**Question: What is the infinite-chain limit of the central-bond energy in silanes?**

I have local natural orbital (LNO) CCSD data for the central Si–Si bond orbital i of linear silanes SiₙH₂ₙ₊₂. The values are made for this exercise and rounded to 0.1 meV:

n = 4: C = −949.1, M = −803.6, F = −812.4 meV
n = 6: C = −969.3, M = −828.1, F = −841.3 meV
n = 8: C = −975.2, M = −837.2, F = −854.0 meV

C and M are the orbital's CCSD and MP2 contributions in its truncated local space, and F is its MP2 contribution in the full space. Each value has an independent standard uncertainty of 0.3 meV, rounding included. My model for the corrected contribution is yₙ = e + b q^((n−4)/2), with 0 < q < 1. What are e, b and q, and how uncertain are they? The local calculations ran in semicanonical orbitals, so is C even well defined?

**Answer**

C is well defined, and the limit is e = -998.0 ± 1.8 meV.

**1. The orbital contribution**

Take real orthonormal orbitals and a closed-shell Hartree–Fock reference, with i, j occupied and a, b virtual. Define

K_ij^ab = 2(ia|jb) − (ib|ja)
τ_ij^ab = t_ij^ab + t_i^a t_j^b

The CCSD correlation energy is E = Σ_ijab K_ij^ab τ_ij^ab. Holding i fixed gives

δE_i = Σ_jab K_ij^ab τ_ij^ab, with E = Σ_i δE_i.

An orthogonal rotation of the virtuals, or of the summed index j, acts on both factors and cancels in the sum. Let i lie in the local occupied space, i = Σ_k U_ki k, with k semicanonical. Rotating the first index in both factors gives

δE_i = Σ_kl U_ki U_li D_kl, D_kl = Σ_jab K_kj^ab τ_lj^ab.

The terms with k ≠ l belong to the sum. This δE_i is C.

**2. The MP2 correction**

Scale the fluctuation potential by λ and expand in λ. The CCSD contribution is λ²M + O(λ³) in the local space and λ²F + O(λ³) in the full space. The truncation error therefore starts with λ²(F − M). At λ = 1, the corrected value

y = C + F − M

has no second-order truncation error. It gives

y₄ = -957.9, y₆ = -982.5, y₈ = -992.0 meV.

**3. Inversion**

Let d₁ = y₆ − y₄ and d₂ = y₈ − y₆. The model gives d₁ = −b(1 − q) and d₂ = q d₁, so

q = d₂/d₁ = 0.39
b = −d₁/(1 − q) = 40.1 meV
e = y₄ − b = y₈ + d₂²/(d₁ − d₂) = -998.0 meV

**4. Errors**

Each y combines three independent values, so σ_y = √3 σ = 0.52 meV. Differentiating e gives

∂e/∂y₄ = q²/(1 − q)²
∂e/∂y₆ = −2q/(1 − q)²
∂e/∂y₈ = 1/(1 − q)²

These weights sum to 1, so a common shift of all y passes unchanged into e. To first order, independent errors give

σ_e = σ_y √(1 + 4q² + q⁴)/(1 − q)² = 1.8 meV
σ_q = σ_y √(2(1 + q + q²))/|d₁| = 0.04
σ_b = σ_y √(2 − 4q + 8q²)/(1 − q)² = 1.8 meV

Fitting C alone would give e = -977.6 meV. That differs from the corrected limit by 20.3 meV, more than five times σ_e.

Chain length n is varied in the plot, which shows the geometric law through the three corrected values y and through the three values of C alone, each with its own fitted parameters held fixed. The gap between the curves widens from 8.8 meV at n = 4 towards 20.3 meV as both flatten onto their limits.

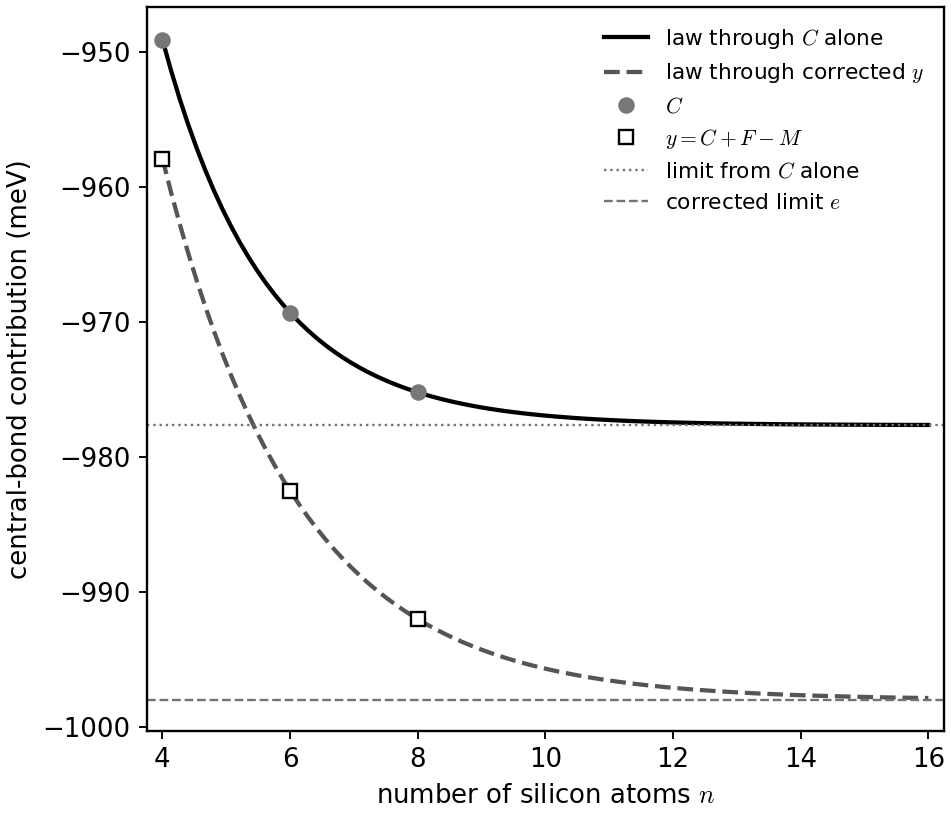

Three values fix three parameters, so no residual is left to test the geometric law. The limit and its uncertainty are conditional on that law.